MINORITY-BIT SIGNAL LOSS THROUGH A FLOATING ARRAY WELL

1. Statement

N bitlines share one lightly doped array well. Each bitline has a capacitance Cg to fixed potentials and a capacitance Cw to the well. The well has a further capacitance Cn to fixed potentials. If bitline 1 receives the charge q and each of the other N − 1 bitlines receives −q, the signal on bitline 1 is

V₁ = (q/C) (1 − λ),   λ = (N − 2) Cw² / D,   (1)

with the abbreviations

C = Cg + Cw,   D = Cn C + N Cg Cw.

The potential of the well moves by

Vw = −(N − 2) q Cw / D,   (2)

and the signal on each of the other bitlines is

Vk = −(q/C) (1 + λ),   k = 2, …, N.   (3)

For N > 2 the well follows the majority. The minority bit loses the fraction λ of the signal q/C that it would have over a well held at fixed potential, and each majority bit gains the same fraction.

Conventions. All voltages are excursions from the precharged state, in which every bitline rests at the precharge level and the well rests at its own bias. All charges are counted from that state too. "Signal" means the excursion of one bitline against a fixed level. "Fixed potentials" are those that do not move during sensing; for excursions they all act as ground.

Premises.
(a) The capacitances are constant over the excursions.
(b) There is no direct capacitance between bitlines.
(c) The well has one potential throughout.
(d) No charge enters or leaves the well while the signal develops. Section 6 replaces this premise by a finite resistance to the well tap.
(e) The sense amplifiers have not yet fired, so each bitline keeps the charge it received.

2. An attempt that is wrong

WRONG FROM HERE TO THE END OF THIS SECTION. The answer (W4) must not be used.

The charge on bitline i is the sum of the charges on its two capacitances:

Cg Vi + Cw (Vi − Vw) = qi, so Vi = (qi + Cw Vw) / C.   (W1)

The floating well has no net charge:

Cn Vw + Σ Cw (Vw − Vi) = 0.

Inserting (W1) and multiplying by C gives

D Vw = Cw Σ qi.   (W2)

One bitline carries q and the N bitlines of the array carry −q, so

Σ qi = q + N (−q) = −(N − 1) q.   (W3)

Hence Vw = −(N − 1) q Cw / D, and (W1) with q₁ = q gives

V₁ = (q/C) [1 − (N − 1) Cw² / D].   (W4, WRONG)

END OF THE WRONG ATTEMPT.

3. The symptom

Three checks expose (W4). The first two need no knowledge of the correct formula.

Two bitlines. For N = 2 the charges are q and −q on two identical bitlines. Exchanging the bitlines turns this pattern into its negative. By linearity the exchange must therefore reverse the sign of Vw, while by symmetry it must leave Vw unchanged. Both hold together if and only if Vw = 0. The signal must then be q/C, with no loss. The wrong formula gives a loss fraction Cw²/(Cn C + 2 Cg Cw), which is positive.

One bitline. For N = 1 there is no other bitline, and Cw and Cn form a series connection from the bitline to ground. The total capacitance seen by q is Cg + Cw Cn/(Cw + Cn), so

V₁ = q (Cn + Cw) / (Cn C + Cg Cw).

The wrong formula gives q/C, the value for a well tied to ground, although the well floats.

Charge on the well. Take the wrong well potential and let each bitline carry the charge that it really received, so that the true sum is −(N − 2) q. The net charge on the well then becomes

(D/C) Vw − (Cw/C) Σ qi = −(N − 1) q Cw/C + (N − 2) q Cw/C = −q Cw/C.

A floating well cannot acquire this charge. The residue equals Cw/C times one surplus charge −q. It contains neither N nor Cn, which points to a single miscounted bitline and not to a wrong capacitance.

4. The faulty line

The fault is in (W3). The array has N bitlines in all, and the victim is one of them. Writing N (−q) counts the victim among the bitlines that carry −q, after it has already been entered with q. The victim thus appears twice, with opposite signs, and its own contribution cancels. The correct count is one bitline with q and N − 1 bitlines with −q:

Σ qi = q + (N − 1)(−q) = −(N − 2) q.   (4)

Lines (W1) and (W2) are sound. They are derived again below so that the proof stands by itself.

5. Proof of the statement

Step 1: bitlines. By premises (a), (b) and (e), the charge on bitline i is

C Vi − Cw Vw = qi,

and therefore

Vi = (qi + Cw Vw) / C.   (5)

Step 2: sum over bitlines. Adding (5) for i = 1, …, N gives

Σ Vi = (Σ qi + N Cw Vw) / C.   (6)

Step 3: the well. By premises (c) and (d), the net charge on the well stays zero:

(Cn + N Cw) Vw − Cw Σ Vi = 0.   (7)

Insert (6) into (7):

(Cn + N Cw − N Cw²/C) Vw = (Cw/C) Σ qi.

Since C − Cw = Cg, the bracket is

Cn + N Cw (C − Cw)/C = Cn + N Cg Cw/C = D/C.

It is the capacitance Cn in parallel with N series pairs of Cg and Cw. Therefore

Vw = Cw Σ qi / D.   (8)

Step 4: the charge pattern. Inserting the correct sum (4) into (8) gives (2).

Step 5: the signals. Put (2) into (5). For the victim, q₁ = q and

V₁ = [q − (N − 2) q Cw²/D] / C,

which is (1). For the others, qk = −q and

Vk = [−q − (N − 2) q Cw²/D] / C,

which is (3). This completes the proof.

Checks at small N. For N = 2 the factor N − 2 vanishes and V₁ = q/C, as symmetry demands. For N = 1, D = Cn C + Cg Cw and

1 − λ = (D + Cw²)/D = C (Cn + Cw)/D,

because Cn C + Cg Cw + Cw² = C (Cn + Cw). This reproduces the series connection of Section 3.

Consequences.

Separation of the levels. Subtracting (3) from (1) gives V₁ − Vk = 2q/C. The well shifts all bitlines by the same amount Cw Vw/C and leaves the distance between the two data levels unchanged. The loss arises because the signal is judged against a fixed level.

Wide arrays. The derivative of λ with respect to N, taken as a continuous variable, is

dλ/dN = Cw² (Cn C + 2 Cg Cw) / D²,

which is positive. As N grows without limit, λ rises towards Cw/Cg. If Cw ≤ Cg, the minority signal thus keeps its sign for every finite N.

Several minority bits. If m bitlines receive q and N − m receive −q, the charge sum is −(N − 2m) q. Equation (8) then gives each of the m bitlines the signal (q/C)[1 − (N − 2m) Cw²/D]. At m = N/2 the well stays at rest.

6. Size of the error for a lightly doped array well

The model is a well strip shared by 8 bitlines. Its parameters are assumed: a bitline capacitance to fixed potentials of 30 fF without the cell, a cell capacitance Cs = 10 fF to a fixed plate, Cw = 10 fF and Cn = 60 fF. The results below are those of this model.

Once the access transistor conducts, the cell capacitance belongs to the bitline, so Cg = 40 fF and C = 50 fF. The cells are stored at 0.5 V above or below the precharge level. Joining a cell to its bitline therefore supplies a charge of magnitude

q = Cs ΔV = 5 fC,   ΔV = 0.5 V.

The victim has the positive sign, the others the negative one. The results are:

Signal over a fixed well, q/C: 100 mV
Well excursion, from (2): −48.4 mV
Correct loss fraction λ: 9.68 %
Correct minority signal, from (1): 90.3 mV
Wrong loss fraction, from (W4): 11.3 %
Wrong minority signal, from (W4): 88.7 mV

The slip makes the signal too small by

δV = (q/C) Cw²/D = 1.61 mV,   (9)

which is 1.79 % of the correct signal. Compared with the loss itself, the relative error for N > 2 is

[(N − 1) − (N − 2)] / (N − 2) = 1/(N − 2),

whatever the capacitances are. Here the loss is overstated by 16.7 %.

The same capacitances with other numbers of bitlines give the following loss fractions in percent. A negative loss is a gain.

N = 1: correct -2.94, wrong 0
N = 2: correct 0, wrong 2.63
N = 4: correct 4.35, wrong 6.52
N = 8: correct 9.68, wrong 11.29

Effect on a design limit. Suppose the loss fraction may not exceed f, with 0 < f < Cw/Cg. The condition λ ≤ f reads

(N − 2) Cw² ≤ f (Cn C + N Cg Cw).

Collecting the terms in N gives

N ≤ N* = (2 Cw² + f Cn C) / [Cw (Cw − f Cg)].   (10)

The division is allowed because Cw − f Cg is positive. The wrong formula has Cw² in place of 2 Cw² in the numerator. It lowers the bound by Cw/(Cw − f Cg), which is more than one bitline.

For f = 10 %, the correct bound is N* = 8.33 and the wrong one is 6.67. In whole bitlines the limits are 8 and 6. The strip with 8 bitlines meets the requirement, yet the slip would reject it.

The wrong loss fraction lies above the correct one throughout and reaches the limit f = 10 % more than one bitline too early. Both are plotted against N, taken as a continuous variable, with Cg = 40 fF, Cw = 10 fF and Cn = 60 fF held fixed; the vertical lines mark the two bounds N*.

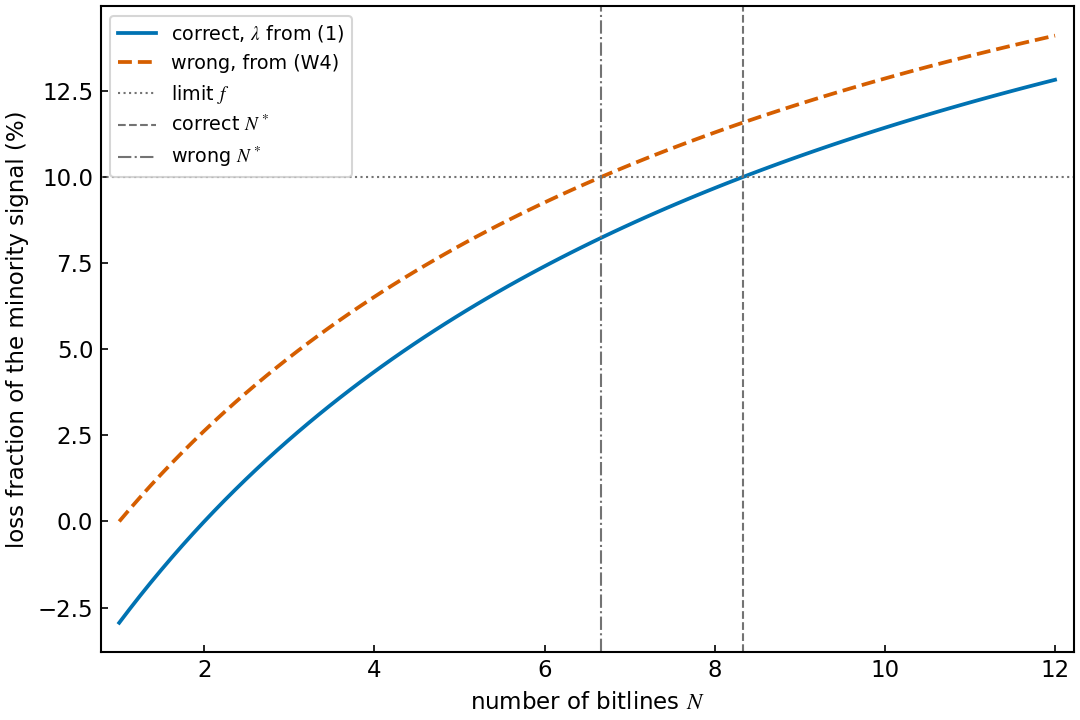

Finite resistance of the well. Let the well be joined to its tap by a resistance Rw, and let the tap stay at the well's rest bias. Charge sharing is taken as a step at time t = 0. Equation (5) still holds, because the bitlines keep their charges. The charge on the well is now

Qw = (D/C) Vw − (Cw/C) Σ qi,

and it drains according to dQw/dt = −Vw/Rw. The charges qi are constant after the step, so

(D/C) dVw/dt = −Vw/Rw.

The well starts from the floating value (2), since no charge has yet passed through Rw. Its excursion decays as exp(−t/τ), with

τ = Rw D/C.   (11)

By (5), the minority signal at time t is

V₁(t) = (q/C) [1 − λ exp(−t/τ)].   (12)

For t much shorter than τ this reduces to (1). For t much longer than τ the loss disappears.

With an assumed Rw = 1000 kΩ for the lightly doped well, τ = 124 ns. At a sensing time of 5 ns, (12) gives 90.7 mV. The drain to the tap has restored 0.382 mV since the step. This is less than the error (9), so in this model the miscounted bitline distorts the predicted signal more than the floating-well premise does.